A superconducting junction can hold a bound level inside the gap $\Delta$, at an energy $E$ that depends on the phase difference $\phi$ between the two leads. The data sheet shows only currents, but it contains level energies too. It was calculated at zero temperature for a one-channel link whose electrons pass through a symmetric resonance at the Fermi energy. From panel to panel, only the width of the resonance changes.

**Problem.** How far above the Fermi energy does the bound level lie at $\phi=0$, where no current flows, (i) for a resonance of full width $1\,\Delta$ and (ii) for one of full width $10\,\Delta$?

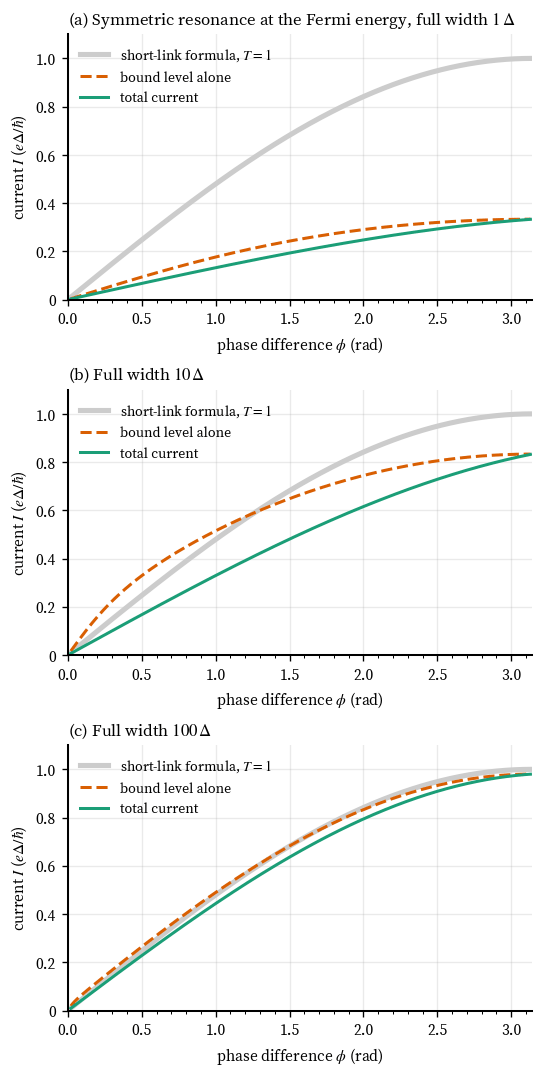

**Which curve, and what to do with it**

The bound level at $+E$ has a filled partner at $-E$, which contributes $-E$ to the ground-state energy. Supercurrent is the phase derivative of energy times $2e/\hbar$, so the dashed curve is

$$I_{\text{level}}=-\frac{2e}{\hbar}\,\frac{dE}{d\phi}.$$

A slope alone cannot fix an energy, but an area can fix an energy difference. Let $A$ be the area under the dashed curve from $0$ to $\pi$, in the units of the axes. Then

$$A=\frac{2\,[E(0)-E(\pi)]}{\Delta}.$$

One anchor is needed. A symmetric resonance transmits perfectly at the Fermi energy, whatever its width, and with perfect transmission there the level reaches zero at $\phi=\pi$. So $E(\pi)=0$ and

$$E(0)=\tfrac12 A\,\Delta .$$

The grey curve provides a calibration. It is $\sin(\phi/2)$, with area exactly 2, which gives $E(0)=\Delta$: in the short-link limit the level starts at the gap edge.

**(i) Full width $1\,\Delta$**

In panel (a), cut the region under the dashed curve into six strips of width 0.5, ending at $\phi=3.0$. Read the height at the middle of each strip: $\phi=0.25,\ 0.75,\ \dots,\ 2.75$. Your six heights should add up to about 1.31. The remaining strip, from 3.0 to $\pi$, is 0.14 wide and about 0.33 high:

$$A\approx 0.5\times1.31+0.14\times0.33\approx0.70,\qquad E(0)\approx0.35\,\Delta .$$

An error of 0.03 in the sum of heights would shift the energy by less than $0.01\,\Delta$.

So this level does not emerge from the gap edge as the phase is turned on. It is already deep inside the gap at $\phi=0$. The resonant state acquires its pairing only through its coupling to the leads, and the coupling is what the width measures. With a weak coupling, the energy needed to excite the state is set largely by the width, and can be well below $\Delta$.

The model leaves out Coulomb repulsion. In a real quantum dot with such a narrow resonance, the charging energy could change this result considerably.

**(ii) Full width $10\,\Delta$**

Here it is quicker to compare areas with the grey curve. In panel (b) the dashed and grey curves cross once between the ends, leaving a thin sliver on the left and a wider one on the right. One full grid rectangle has area $0.5\times0.2=0.1$. By that measure the left sliver is worth about 0.06 and the right one about 0.20. See which curve is on top in each, and you have the signs:

$$A\approx2+0.06-0.20=1.86,\qquad E(0)\approx0.93\,\Delta .$$

The level now starts close to the gap edge, though still below it. The height of the dashed curve tells you how fast the level then moves down with phase: not at all at $\phi=0$, and fastest at $\phi=\pi$, where it reaches zero energy.

**Your turn**

Apply the strip method to the teal curve in panel (a). The total current includes the filled continuum as well as the level, so half its area is the energy, in units of $\Delta$, needed to twist the whole junction from $\phi=0$ to $\pi$. You should find about $0.30\,\Delta$. This is less than the level's own contribution of $0.35\,\Delta$: the continuum's energy falls by about $0.05\,\Delta$ during the twist. The same fact is visible as the strip between the dashed and teal curves, where the continuum current runs against that of the level.